# Spin-torque resonance with a field-like torque: the line-shape ratio of one macrospin

## The relation to be derived

In spin-torque ferromagnetic resonance (ST-FMR), a microwave current flows along a strip made of two layers. One is a normal metal N of thickness $t_N$. The other is a ferromagnet F of thickness $t_F$ and saturation magnetization $M_s$. The current makes the magnetization precess, the precession modulates the resistance, and the product of current and resistance contains a dc voltage.

When the applied field is swept through the resonance field $H_0$ at fixed frequency, this voltage traces a symmetric peak of amplitude $S$ plus an antisymmetric curve of amplitude $A$. Their ratio defines an apparent torque efficiency,

$$\xi_{\rm FMR}=\frac{S}{A}\,\Lambda\,\sqrt{1+\frac{M_{\rm eff}}{H_0}},\qquad \Lambda=\frac{e\mu_0M_st_Ft_N}{\hbar}. \tag{1}$$

Here $e>0$ is the elementary charge, $M_{\rm eff}$ is the effective demagnetizing field, and $\Lambda$ is a pure number. The general statement connects $\xi_{\rm FMR}$ to the damping-like efficiency $\xi_{\rm DL}$ and the field-like efficiency $\xi_{\rm FL}$:

$$\frac{1}{\xi_{\rm FMR}}=\frac{1}{\xi_{\rm DL}}\left(1+\frac{\hbar\,\xi_{\rm FL}}{e\mu_0M_st_Ft_N}\right)=\frac{1}{\xi_{\rm DL}}\left(1+\frac{\xi_{\rm FL}}{\Lambda}\right). \tag{2}$$

We derive this for a single rigid magnetic moment, a macrospin. Its direction has two degrees of freedom, so its linear response is a $2\times2$ matrix that can be inverted in closed form. We then put in numbers and compare the computed voltage trace with Eq. (2).

## Model and sign conventions

**Geometry.** The strip runs along $x$. The $z$ axis is normal to the film and points from F to N, and $\hat{\mathbf y}=\hat{\mathbf z}\times\hat{\mathbf x}$. Both layers are treated as infinitely wide sheets, each with a uniform current density. The current density in N is $J\cos\omega t$ along $x$, and the total current in the strip is $I\cos\omega t$.

**Magnetization.** The direction of the magnetization is the unit vector $\mathbf m$. A static field $H>0$ lies in the plane, at an angle $\varphi$ measured from $x$ towards $y$. There is no in-plane anisotropy. Shape anisotropy and perpendicular anisotropy combine into the field $-Mm_z\hat{\mathbf z}$, where $M\equiv M_{\rm eff}\ge0$. Units are SI, with fields in A/m; numerical values are quoted as $\mu_0H$. The gyromagnetic ratio $\gamma$ and the Gilbert damping $\alpha$ are positive constants.

**Oersted field.** By Ampère's law, the sheet current $Jt_N$ produces in F a field along $+y$ of amplitude

$$h_{\rm Oe}=\frac{Jt_N}{2}.$$

The field of the current in F itself is odd about the midplane of F, so it exerts no net torque on a rigid moment.

**Spin-orbit torques.** An efficiency $\xi$ is defined so that $\xi\,(\hbar/2e)J$ is the angular momentum delivered to F per unit area and time when $\mathbf m$ is perpendicular to $y$. The layer holds an angular momentum $M_st_F/\gamma$ per unit area. Dividing the first by the second gives a rotation rate, which we write as $\gamma\mu_0$ times an equivalent field:

$$h_{\rm DL}=\frac{\hbar\,\xi_{\rm DL}J}{2e\mu_0M_st_F},\qquad h_{\rm FL}=\frac{\hbar\,\xi_{\rm FL}J}{2e\mu_0M_st_F}.$$

Division by the Oersted field shows the meaning of $\Lambda$:

$$\frac{h_{\rm DL}}{h_{\rm Oe}}=\frac{\xi_{\rm DL}}{\Lambda},\qquad \frac{h_{\rm FL}}{h_{\rm Oe}}=\frac{\xi_{\rm FL}}{\Lambda}. \tag{3}$$

Thus $\Lambda$ is the efficiency that a field-like torque would need in order to equal the Oersted torque.

**Equation of motion.** The moment obeys the Landau–Lifshitz–Gilbert equation with a damping-like term:

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\left(\mathbf H-Mm_z\hat{\mathbf z}+h_T\cos\omega t\;\hat{\mathbf y}\right)+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma\mu_0h_{\rm DL}\cos\omega t\;\mathbf m\times(\hat{\mathbf y}\times\mathbf m). \tag{4}$$

The total transverse field is

$$h_T=h_{\rm Oe}+h_{\rm FL}.$$

Equation (4) fixes both signs. The efficiency $\xi_{\rm FL}$ is positive when its field adds to the Oersted field. The efficiency $\xi_{\rm DL}$ is positive when its torque turns $\mathbf m$ towards the direction of the Oersted field. All drives are in phase with the current.

**Readout.** The strip has the anisotropic magnetoresistance $R=R_0+R_am_x^2$, with constants $R_0$ and $R_a$. Mixing of this resistance with the current is the model's one source of dc voltage.

## Two linear equations

Take the right-handed axes $\mathbf e_1=(\cos\varphi,\sin\varphi,0)$, $\mathbf e_2=(-\sin\varphi,\cos\varphi,0)$ and $\hat{\mathbf z}$. Without current, $\mathbf m=\mathbf e_1$. To first order in the current,

$$\mathbf m=\mathbf e_1+u\,\mathbf e_2+v\,\hat{\mathbf z},$$

where $u$ is the in-plane deflection and $v$ the out-of-plane deflection.

The drive terms already contain one power of the current, so they are evaluated at $\mathbf m=\mathbf e_1$. With $\hat{\mathbf y}=\sin\varphi\,\mathbf e_1+\cos\varphi\,\mathbf e_2$,

$$\mathbf e_1\times\hat{\mathbf y}=\cos\varphi\,\hat{\mathbf z},\qquad \mathbf e_1\times(\hat{\mathbf y}\times\mathbf e_1)=\cos\varphi\,\mathbf e_2.$$

The transverse field therefore pushes the moment out of the plane, and the damping-like torque pushes it within the plane. Both carry the same factor $\cos\varphi$. The $\mathbf e_2$ and $\hat{\mathbf z}$ components of Eq. (4) are

$$\dot u=-\gamma\mu_0(H+M)\,v-\alpha\dot v+\gamma\mu_0h_{\rm DL}\cos\varphi\cos\omega t,$$

$$\dot v=\gamma\mu_0H\,u+\alpha\dot u-\gamma\mu_0h_T\cos\varphi\cos\omega t.$$

Without drive, solutions proportional to $\exp(\gamma\mu_0\lambda t)$ require

$$(1+\alpha^2)\lambda^2+\alpha(2H+M)\lambda+H(H+M)=0.$$

All three coefficients are positive, so both roots have negative real parts. Transients decay and the driven solution remains.

For the driven solution write $u={\rm Re}[\tilde u\exp(-i\omega t)]$, and likewise for $v$. Introduce three quantities with the dimension of a field:

$$H_\omega=\frac{\omega}{\gamma\mu_0},\qquad \Delta=\alpha H_\omega,\qquad \zeta=H-i\Delta.$$

The two equations become

$$\begin{pmatrix}\zeta& iH_\omega\\ -iH_\omega&\zeta+M\end{pmatrix}\begin{pmatrix}\tilde u\\ \tilde v\end{pmatrix}=\cos\varphi\begin{pmatrix}h_T\\ h_{\rm DL}\end{pmatrix}. \tag{5}$$

The applied field and the damping enter through the single combination $\zeta$. This allows a solution without any expansion in $\alpha$.

## Closed-form solution

The determinant of the matrix is $\zeta(\zeta+M)-H_\omega^2$. Define $H_0$ as the positive root of the Kittel condition $H_0(H_0+M)=H_\omega^2$, and define $W$ as the distance between its two roots:

$$H_0=\frac{W-M}{2},\qquad W=\sqrt{M^2+4H_\omega^2}=2H_0+M.$$

The determinant then factors as $(\zeta-H_0)(\zeta+H_0+M)$, and Cramer's rule gives

$$\frac{\tilde u}{\cos\varphi}=\frac{(\zeta+M)\,h_T-iH_\omega h_{\rm DL}}{(\zeta-H_0)(\zeta+H_0+M)}.$$

Let $\delta=H-H_0$ be the detuning. Splitting into partial fractions yields

$$\frac{\tilde u}{\cos\varphi}=\frac{r_1}{\delta-i\Delta}+\frac{r_2}{\delta+W-i\Delta}, \tag{6}$$

with the residues

$$r_1=\frac{(H_0+M)\,h_T-iH_\omega h_{\rm DL}}{W},\qquad r_2=\frac{H_0h_T+iH_\omega h_{\rm DL}}{W}.$$

The first term of Eq. (6) is the resonance, centred at $H_0$ with half-width $\Delta$. The second is centred at $H=-(H_0+M)$, outside the sweep over positive fields, and forms a background.

The transverse field makes up the real part of $r_1$, and the damping-like torque makes up the imaginary part. The two therefore excite the same resonance a quarter of a cycle apart. At $\delta=0$ the denominator is imaginary. There the resonant in-plane deflection driven by $h_{\rm DL}$ is in phase with the current for $h_{\rm DL}\cos\varphi>0$, while the resonant in-plane deflection driven by $h_T$ is in quadrature with the current.

## The rectified voltage

To first order, $m_x=\cos\varphi-u\sin\varphi$, so the resistance changes by $-R_au\sin2\varphi$. Multiply by $I\cos\omega t$ and average over a period. Since the average of $u\cos\omega t$ is $\tfrac12{\rm Re}\,\tilde u$, the dc voltage to second order in the current is

$$V=K\,{\rm Re}\,\frac{\tilde u}{\cos\varphi},\qquad K=-\tfrac12IR_a\sin2\varphi\cos\varphi. \tag{7}$$

For real $a$ and $b$, the real part of $(a-ib)/(\delta-i\Delta)$ is $(a\delta+b\Delta)/(\delta^2+\Delta^2)$. Applying this to both terms of Eq. (6) gives the line shape

$$V=S\,\frac{\Delta^2}{\delta^2+\Delta^2}+A\,\frac{\Delta\,\delta}{\delta^2+\Delta^2}+V_b. \tag{8}$$

Equation (8) fixes the normalization and sign of the two amplitudes. The symmetric function equals 1 at resonance. The antisymmetric function equals $+\tfrac12$ at $\delta=\Delta$ and $-\tfrac12$ at $\delta=-\Delta$. The amplitudes are

$$S=K\,\frac{H_\omega h_{\rm DL}}{W\Delta},\qquad A=K\,\frac{(H_0+M)\,h_T}{W\Delta}, \tag{9}$$

and the background is

$$V_b=\frac{K}{W}\;\frac{H_0h_T(\delta+W)-H_\omega h_{\rm DL}\Delta}{(\delta+W)^2+\Delta^2}. \tag{10}$$

The symmetric amplitude measures the damping-like torque. The antisymmetric amplitude measures the sum of the Oersted and field-like fields. At the centre of the line, to first order in $\alpha$, the background has the relative size

$$\frac{V_b(H_0)}{A}=\frac{H_0\,\Delta}{(H_0+M)\,W}. \tag{11}$$

## The ratio and the general statement

Take $K\neq0$ and $h_T\neq0$. In the ratio of the two amplitudes, $K$, $W$ and $\Delta$ cancel. The Kittel condition gives $H_\omega/(H_0+M)=\sqrt{H_0/(H_0+M)}$, so

$$\frac SA=\frac1\eta\,\frac{h_{\rm DL}}{h_{\rm Oe}+h_{\rm FL}},\qquad \eta=\sqrt{1+\frac{M}{H_0}}. \tag{12}$$

The factor $\eta$ has a geometric meaning. With no damping and no drive, the first row of Eq. (5) at $H=H_0$ reads $H_0\tilde u+iH_\omega\tilde v=0$. Hence $|\tilde u/\tilde v|=H_\omega/H_0=\eta$, which is the axis ratio of the precession ellipse. The square root in Eq. (1) removes this ellipticity from the measured ratio, and it must be evaluated at the resonance field.

Now divide numerator and denominator of Eq. (12) by $h_{\rm Oe}$ and use Eq. (3):

$$\eta\,\frac SA=\frac{\xi_{\rm DL}}{\Lambda+\xi_{\rm FL}}.$$

Multiplication by $\Lambda$ turns the left side into the apparent efficiency of Eq. (1):

$$\xi_{\rm FMR}=\frac{\xi_{\rm DL}}{1+\xi_{\rm FL}/\Lambda}. \tag{13}$$

For $\xi_{\rm DL}\ne0$, the reciprocal of Eq. (13) is Eq. (2). The two-component model thus reproduces the general statement with no correction in $\alpha$, at any frequency, provided $S$ and $A$ are the coefficients in Eq. (8).

The derivation also shows why $\xi_{\rm FMR}$ differs from $\xi_{\rm DL}$. Equation (1) uses the antisymmetric signal as a current meter, by attributing all of it to the Oersted field. A field-like torque multiplies the reading of that meter by $1+\xi_{\rm FL}/\Lambda$, and the apparent efficiency is divided by the same factor.

## A model microstrip at 8 GHz

Consider a model of a Pt/NiFe microstrip, with N in the place of Pt and F in the place of NiFe. Its material parameters are assumed round values, so the results belong to the model and are not data for these metals.

The strip has $t_N$ = 6 nm, $t_F$ = 4 nm and a width of 10 µm. It carries a current of amplitude 2 mA at 8 GHz, and the field is applied at $\varphi=\pi/4$. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| $\mu_0M_s$ | 1.0 T |
| $\mu_0M_{\rm eff}$ | 0.8 T |
| $g$ factor, with $\gamma=g\mu_B/\hbar$ and $\mu_B$ the Bohr magneton | 2 |
| Damping $\alpha$ | 0.01 |
| $\xi_{\rm DL}$ | 0.1 |
| $\xi_{\rm FL}$ | 0.01 |
| Fraction of the current carried by N | 0.6 |
| Magnetoresistance $R_a$ | 0.5 Ω |

The current density in N is 2.00 × 10¹⁰ A/m². The closed forms give:

| Quantity | Value |
|---|---|
| Frequency in field units, $\mu_0H_\omega$ | 286 mT |
| Resonance field, $\mu_0H_0$ | 91.6 mT |
| Half-width, $\mu_0\Delta$ | 2.86 mT |
| Ellipticity $\eta$ | 3.12 |
| $\Lambda$ | 0.0365 |
| $\mu_0h_{\rm Oe}$ | 0.0754 mT |
| $\mu_0h_{\rm FL}$ | 0.0207 mT |
| $\mu_0h_{\rm DL}$ | 0.207 mT |
| $S$ | −7.44 µV |
| $A$ | −10.8 µV |
| $S/A$ | 0.690 |

Both amplitudes are negative because $K$ is negative at this angle. The in-plane deflection at resonance has an amplitude of 0.0262 rad.

Equation (1) converts the ratio into $\xi_{\rm FMR}$ = 0.07848, and Eq. (2) gives the same value from the assumed efficiencies. This lies 21.5 percent below $\xi_{\rm DL}$. The size of the shift is set by $\xi_{\rm FL}/\Lambda$, here 0.274. The ratio $\xi_{\rm FL}/\xi_{\rm DL}$, here 0.10, does not determine it.

### Comparison with the computed trace

For a check that does not use the partial fractions, invert the matrix in Eq. (5) numerically at three fields and insert the result in Eq. (7). The table sets these voltages beside the parts of Eq. (8).

| Field | $V$ by matrix inversion (µV) | $S$ and $A$ terms (µV) | $V_b$ (µV) |
|---|---|---|---|
| $H_0-\Delta$ | 1.6681 | 1.6713 | -0.0032 |
| $H_0$ | -7.4389 | -7.4357 | -0.0032 |
| $H_0+\Delta$ | -9.1102 | -9.1070 | -0.0031 |

In each row, the last two columns add up to the matrix result.

With $H_0$ and $\Delta$ known, these three voltages give a direct reading of the amplitudes:

$$S'=V(H_0),\qquad A'=V(H_0+\Delta)-V(H_0-\Delta).$$

By Eq. (8), they equal $S$ and $A$ apart from the background. Using $S'/A'$ in Eq. (1) gives 0.07851, which exceeds the value from Eq. (2) by 0.043 percent. Equation (11), divided by $S/A$, estimates this excess as 0.043 percent. Subtracting $V_b$ from the three voltages before forming the ratio removes the difference.

## Separating the two efficiencies

Equation (13) contains neither the frequency nor the angle, the current or the damping. Changing any of them on one strip returns the same $\xi_{\rm FMR}$. All pairs of efficiencies with the same value of $\xi_{\rm DL}/(\Lambda+\xi_{\rm FL})$ give the same ratio, so the ratio of a single strip cannot separate them.

Separation by the ratio alone requires a change of $\Lambda$. Take a series of strips with different $t_F$, and assume that $t_N$, $M_s$, $\xi_{\rm DL}$ and $\xi_{\rm FL}$ are the same in all of them. Equation (2) is then a straight line in $1/\Lambda$:

$$\frac1{\xi_{\rm FMR}}=q+\frac p\Lambda,\qquad \xi_{\rm DL}=\frac1q,\qquad \xi_{\rm FL}=\frac pq. \tag{14}$$

The intercept $q$ is the limit of a thick ferromagnet, in which $h_{\rm FL}$ vanishes relative to $h_{\rm Oe}$. The demagnetizing field may vary along the series, provided each strip's own $M_{\rm eff}$ and $H_0$ are used in Eq. (1).

The next table keeps the assumed parameters and varies $t_F$. Its last column reverses the sign of the field-like efficiency.

| $t_F$ (nm) | $\Lambda$ | $\xi_{\rm FMR}$ from Eq. (2) | $\xi_{\rm FMR}$ from $S'/A'$ | Eq. (2), $\xi_{\rm FL}$ reversed |
|---|---|---|---|---|
| 2 | 0.0182 | 0.06458 | 0.06459 | 0.2215 |
| 4 | 0.0365 | 0.07848 | 0.07851 | 0.1378 |
| 6 | 0.0547 | 0.08454 | 0.08459 | 0.1224 |
| 8 | 0.0729 | 0.08794 | 0.08801 | 0.1159 |

The apparent efficiency changes with thickness although both true efficiencies are constant. As $t_F$ grows, it approaches $\xi_{\rm DL}$ from below for positive $\xi_{\rm FL}$ and from above for negative $\xi_{\rm FL}$.

Now treat the $S'/A'$ readings of the thinnest and thickest strips as data. The line through these two points has intercept $q$ = 9.990 and slope $p$ = 0.1001. Equation (14) returns $\xi_{\rm DL}$ = 0.1001 and $\xi_{\rm FL}$ = 0.01002. Both agree with the assumed inputs to better than one percent, with the background left in the readings.

## Consequences for a measurement

**A characteristic thickness.** The field-like and Oersted fields have equal magnitudes when $\Lambda=|\xi_{\rm FL}|$, that is, at

$$t_F^*=\frac{\hbar\,|\xi_{\rm FL}|}{e\mu_0M_st_N}.$$

For the model, $t_F^*$ = 1.10 nm. With positive $\xi_{\rm FL}$, Eq. (13) becomes $\xi_{\rm FMR}=\xi_{\rm DL}/(1+t_F^*/t_F)$. A single strip then gives $\xi_{\rm DL}$ to within one tenth if $t_F\ge9t_F^*$, which here is 9.87 nm.

With negative $\xi_{\rm FL}$, the two fields cancel at $t_F^*$. The amplitude $A$ vanishes there and the resonant part of the line is symmetric. The apparent efficiency diverges and changes sign, whereas $1/\xi_{\rm FMR}$ passes through zero along the line of Eq. (14). A sign change of $S/A$ along a thickness series therefore need not mean a sign change of the damping-like torque.

The plot below shows $1/\xi_{\rm FMR}$ from Eq. (2) against $1/\Lambda$ at fixed $\xi_{\rm DL}$ = 0.1, for $\xi_{\rm FL}$ = 0.01, zero and −0.01, with the $S'/A'$ readings of the four strips as points. The three lines share the intercept $1/\xi_{\rm DL}$, and the field-like efficiency changes only their slope. At $t_F^*$, where $1/\Lambda$ = 100, the rising line reaches twice the intercept and the falling line crosses zero.

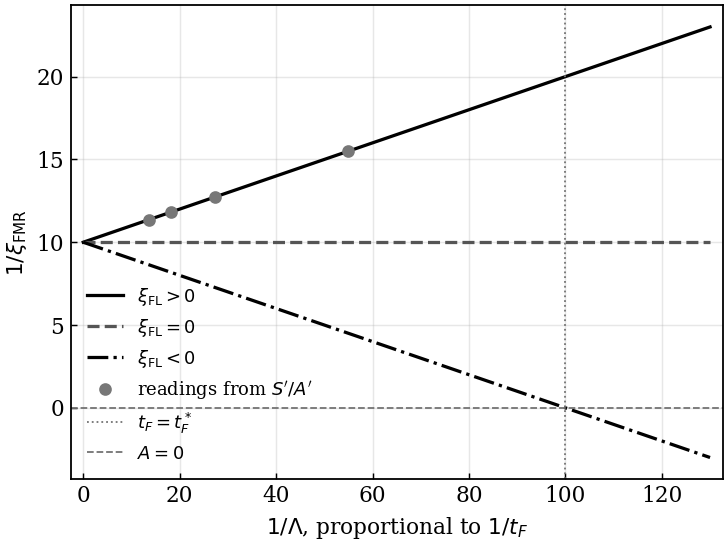

**An error in the magnetization.** Suppose that the value of $M_s$ used in the analysis is $k$ times the true one, while $M_{\rm eff}$ is correct. Both $\Lambda$ and $\xi_{\rm FMR}$ are then multiplied by $k$. Equation (14) remains a straight line, but it returns $k\xi_{\rm DL}$ and $k\xi_{\rm FL}$. The ratio of the two efficiencies is unaffected, and the straightness of the plot is no test of $M_s$.

**A phase lag of the Oersted field.** Suppose that the Oersted field varies as $\cos(\omega t-\psi)$, while the spin-orbit torques stay in phase with the current. In the residue $r_1$, the field $h_T$ is replaced by $h_{\rm FL}+h_{\rm Oe}\exp(i\psi)$. Taking real and imaginary parts as before gives

$$\xi_{\rm FMR}=\Lambda\,\frac{\xi_{\rm DL}-\eta\Lambda\sin\psi}{\xi_{\rm FL}+\Lambda\cos\psi}. \tag{15}$$

Part of the Oersted response now appears in the symmetric amplitude. For the strip with $t_F$ = 4 nm, an assumed lag of 0.1 rad changes $\xi_{\rm FMR}$ from 0.0785 to 0.0698. Equation (15) contains $\eta$, which depends on frequency when $M>0$. A fixed lag thus makes the apparent efficiency vary with frequency, which the field-like torque in Eq. (13) does not.

## Range of validity

Equation (2) has been derived under these premises:

- The ferromagnet moves as one rigid moment, lies in the plane along the applied field at rest, and has no in-plane anisotropy.
- The motion is linear in the current, with constant Gilbert damping, and the field is swept at fixed frequency.
- The Oersted field is that of a wide, uniform current sheet, $Jt_N/2$.
- The spin-orbit torques have the two forms in Eq. (4), and all drives are in phase with the current.
- The dc voltage arises from mixing of the current with the anisotropic magnetoresistance, and $S$ and $A$ are the coefficients in Eq. (8).

The straight-line analysis of Eq. (14) requires in addition that $\xi_{\rm DL}$ and $\xi_{\rm FL}$ be constant across the thickness series.